# Velocity peak of electrons in a narrow c-axis band

Dear colleague,

An electron driven along the c axis of a crystal with a narrow band can turn back without a collision, because its velocity changes sign at the zone boundary. I derive below the drift velocity that follows when this motion competes with relaxation to a Maxwell distribution. The result is a curve with one peak, whose field is set by the period and the relaxation time alone.

## Premises and conventions

Let $z$ be the c axis and $k$ the wave number along it. The electron charge is $-e$ with $e>0$. The electric field has magnitude $F>0$ and points along $-z$, so the force on an electron is $+eF$ along $z$. A positive velocity is a velocity along this force. The premises are these.

1. The energy is a sum $\varepsilon(k)+E_\perp(\mathbf k_\perp)$, with
$$\varepsilon(k)=\frac W2\,(1-\cos kd),\qquad -\frac{\pi}{d}\le k\le\frac{\pi}{d}.$$
Here $W$ is the full width of the band and $d$ the period that fixes its zone width $2\pi/d$.
2. The electrons stay in this band and follow $\hbar\,\dot k=eF$. The states $k=\pi/d$ and $k=-\pi/d$ are the same state.
3. The electron gas is non-degenerate, uniform and steady. Collisions relax its distribution, with one constant time $\tau$, to the Maxwell distribution of the same density at the lattice temperature $T$.

The velocity along $z$ is
$$v(k)=\frac1\hbar\frac{d\varepsilon}{dk}=\frac{Wd}{2\hbar}\sin kd .$$
It depends on $k$ alone. The Maxwell factor $e^{-(\varepsilon+E_\perp)/k_BT}$ is a product, and the force does not change $\mathbf k_\perp$. The Boltzmann equation can therefore be integrated over $\mathbf k_\perp$, which leaves an equation for the distribution along $z$.

Write $\theta=kd$ and let $f(\theta)$ be this distribution, normalised to $\int_{-\pi}^{\pi}f\,d\theta=1$. The steady Boltzmann equation is
$$\frac{eFd}{\hbar}\frac{df}{d\theta}=-\frac{f-f_0}{\tau}.$$
With the dimensionless field
$$x=\frac{eFd\tau}{\hbar}$$
it becomes
$$x\,\frac{df}{d\theta}=f_0-f,\qquad f(\pi)=f(-\pi).$$
The periodic condition is where Bragg reflection enters: an electron that leaves the zone at $\theta=\pi$ re-enters it at $\theta=-\pi$.

## The Maxwell average

Put $a=W/(2k_BT)$. The constant part of $\varepsilon$ cancels in the normalisation, so
$$f_0(\theta)=\frac{e^{a\cos\theta}}{\int_{-\pi}^{\pi}e^{a\cos\theta'}d\theta'} .$$
The modified Bessel functions of integer order have the representation
$$I_n(a)=\frac1{2\pi}\int_{-\pi}^{\pi}e^{a\cos\theta}\cos n\theta\,d\theta .$$
Taking $n=0$ for the denominator and $n=1$ for the numerator gives
$$C_0\equiv\int_{-\pi}^{\pi}f_0\cos\theta\,d\theta=\frac{I_1(a)}{I_0(a)} .$$
The corresponding average of $\sin\theta$ is zero, because $f_0$ is even.

## Two moments close the problem

Define the averages in the field,
$$S=\int_{-\pi}^{\pi}f\sin\theta\,d\theta,\qquad C=\int_{-\pi}^{\pi}f\cos\theta\,d\theta .$$
The drift velocity is $v=(Wd/2\hbar)\,S$, so we need $S$.

Multiply the Boltzmann equation by $\sin\theta$ and integrate. On the left, integration by parts gives
$$x\int_{-\pi}^{\pi}\sin\theta\,\frac{df}{d\theta}\,d\theta=x\big[f\sin\theta\big]_{-\pi}^{\pi}-xC=-xC,$$
since $\sin(\pm\pi)=0$. The right side is $0-S$. Hence
$$S=xC .$$

Now multiply by $\cos\theta$ and integrate:
$$x\int_{-\pi}^{\pi}\cos\theta\,\frac{df}{d\theta}\,d\theta=x\big[f\cos\theta\big]_{-\pi}^{\pi}+xS=xS .$$
This time the boundary term is $-x[f(\pi)-f(-\pi)]$, which vanishes by the periodic condition. The right side is $C_0-C$, so
$$C=C_0-xS .$$

Inserting the first relation into the second gives $C(1+x^2)=C_0$, and therefore
$$C=\frac{C_0}{1+x^2},\qquad S=\frac{x\,C_0}{1+x^2}.$$
The drift velocity is
$$\boxed{\,v(F)=\frac{Wd}{2\hbar}\;\frac{I_1(W/2k_BT)}{I_0(W/2k_BT)}\;\frac{x}{1+x^2},\qquad x=\frac{eFd\tau}{\hbar}\,}$$

## The same result from free flights

The moment equations assume that a periodic solution exists. It can be written down:
$$f(\theta)=\int_0^\infty e^{-u}f_0(\theta-xu)\,du .$$
It is periodic, non-negative and normalised, because $f_0$ is. To verify the equation, note that $x\,\partial_\theta f_0(\theta-xu)=-\partial_u f_0(\theta-xu)$. Integration by parts over $u$ then gives
$$x\frac{df}{d\theta}=-\int_0^\infty e^{-u}\,\partial_u f_0(\theta-xu)\,du=f_0(\theta)-f(\theta).$$
The solution is also unique. The difference $g$ of two solutions obeys $x\,g'=-g$, so it is proportional to $e^{-\theta/x}$, and this is periodic only if its coefficient is zero.

The formula has a direct reading. An electron starts from the Maxwell distribution and moves freely for a time $u\tau$, with probability density $e^{-u}$ in $u$. Its phase advances by $xu$. Averaging $\sin(\theta_0+xu)$ over the starting phase $\theta_0$ leaves $C_0\sin xu$, because the average of $\sin\theta_0$ is zero. Thus
$$S=C_0\int_0^\infty e^{-u}\sin(xu)\,du=C_0\,\operatorname{Im}\frac1{1-ix}=\frac{x\,C_0}{1+x^2},$$
in agreement with the moments.

This picture shows how the velocity is lost. For an electron that starts at $k=0$, the velocity grows until $\theta=\pi/2$, falls to zero at $\theta=\pi$, and is directed against the force just after the electron has re-entered at $\theta=-\pi$. The flight to the zone boundary lasts $\pi\tau/x$, so the electron completes it without a collision with probability $e^{-\pi/x}$. This probability rises with the field.

For comparison, take a parabolic band $\hbar^2k^2/2m^*$ on an unbounded $k$ axis, with the same relaxation term and a distribution that vanishes at infinity fast enough for its first moment to exist. Multiplying its Boltzmann equation by $\hbar k/m^*$ and integrating gives $v=eF\tau/m^*$. This rises linearly and has no peak. The peak here thus comes from the periodic band, with no dependence of $\tau$ on energy or field.

## The peak

The prefactor does not depend on $F$, so the field dependence lies in $x/(1+x^2)$. The identity
$$\frac12-\frac{x}{1+x^2}=\frac{(1-x)^2}{2(1+x^2)}\ge0$$
shows that the maximum is $1/2$ and is reached at $x=1$ alone. Hence
$$F_p=\frac{\hbar}{e\,d\,\tau},\qquad v_p=\frac{Wd}{4\hbar}\,\frac{I_1(a)}{I_0(a)} .$$
The slope is proportional to
$$\frac{d}{dx}\frac{x}{1+x^2}=\frac{1-x^2}{(1+x^2)^2},$$
so the differential mobility is positive below $F_p$ and negative above it.

The peak field contains neither $W$ nor $T$, while the peak velocity does not contain $\tau$. At fixed $W$ and $d$, heating the lattice lowers $v_p$, since
$$\frac{dC_0}{da}=\langle\cos^2\theta\rangle_0-\langle\cos\theta\rangle_0^2>0,$$
where $\langle\cdot\rangle_0$ is the average over $f_0$, and $a$ falls as $T$ rises. If $\tau$ depends on temperature, that dependence moves $F_p$ and leaves $v_p$ unchanged.

## Relations you can test on a measured curve

In terms of the peak, the curve reads
$$v(F)=2v_p\,\frac{F/F_p}{1+(F/F_p)^2}.$$
Two tests follow that need no knowledge of $W$, $d$ or $\tau$.

- The low-field mobility is $\mu_0=2v_p/F_p$. Written out,
$$\mu_0=\frac{e\tau}{m^*}\,\frac{I_1(a)}{I_0(a)},\qquad m^*=\frac{2\hbar^2}{Wd^2},$$
where $m^*=\hbar^2/\varepsilon''(0)$ is the mass at the band bottom.
- The fields $F$ and $F_p^2/F$ give the same velocity, because $x/(1+x^2)$ is unchanged when $x$ is replaced by $1/x$. At $F_p/2$ and at $2F_p$ the velocity is $4v_p/5$.

The second moment equation, multiplied by $W/2$, is the energy balance. The mean band energy is $\langle\varepsilon\rangle=(W/2)(1-C)$, and it exceeds its Maxwell value by
$$\Delta\varepsilon=\frac W2(C_0-C)=\frac W2\,\frac{x^2C_0}{1+x^2}.$$
The field supplies the power $eFv$, and in a time $\tau$ this amounts to
$$eFv\tau=\frac W2\,xS=\frac W2\,\frac{x^2C_0}{1+x^2}.$$
The two agree, as a steady state requires.

## Numerical illustration

Take a model c-axis miniband of the 6H-SiC kind at $T=$ 300 K. Its assumed parameters are a width $W=$ 0.25 eV, a relaxation time $\tau=$ 10 fs and a period $d=$ 0.75 nm. The results belong to this model and are not measured properties of 6H-SiC.

The thermal parameter is $a=W/(2k_BT)=$ 4.84, which gives $I_1(a)/I_0(a)=$ 0.889. The peak field and peak velocity are

$F_p=\hbar/(ed\tau)=$ 8.78 × 10⁵ V/cm,

$v_p=(Wd/4\hbar)\,I_1(a)/I_0(a)=$ 6.33 × 10⁶ cm/s.

The low-field mobility is $\mu_0=2v_p/F_p=$ 14.4 cm²/(V s). At the peak the mean band energy lies 55.6 meV above its Maxwell value. An electron starting at $k=0$ then reaches the zone boundary without a collision with probability $e^{-\pi}=$ 0.0432. At half and at twice the peak field the drift velocity is 5.07 × 10⁶ cm/s.

The field $F$ is varied in the plot of the drift velocity $v(F)$, with $W=$ 0.25 eV and $d=$ 0.75 nm held fixed. Heating the lattice from 300 K to 600 K at $\tau=$ 10 fs lowers the curve but leaves its peak at the same field. Doubling $\tau$ to 20 fs at 300 K halves the peak field and leaves the peak velocity unchanged.

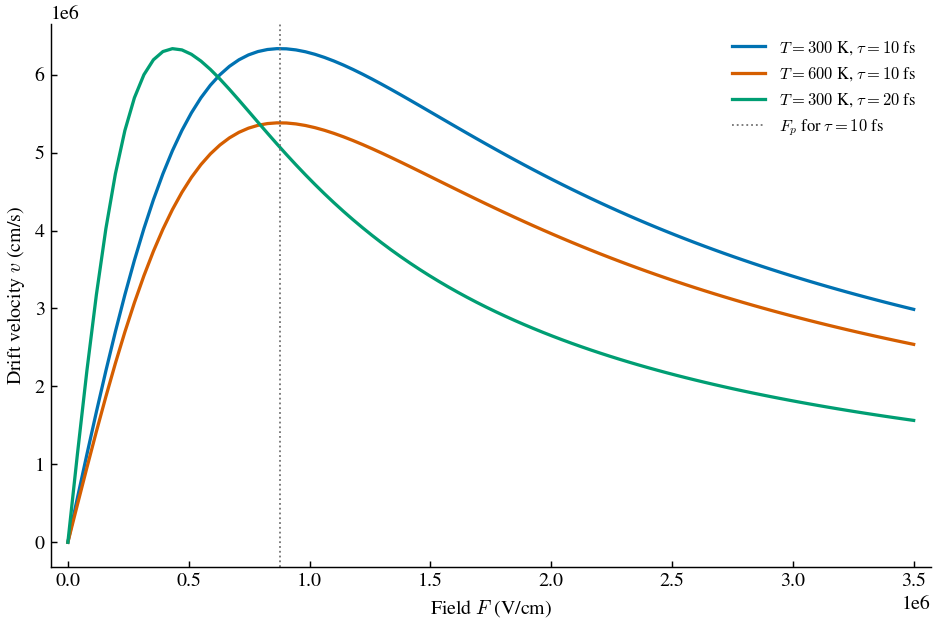

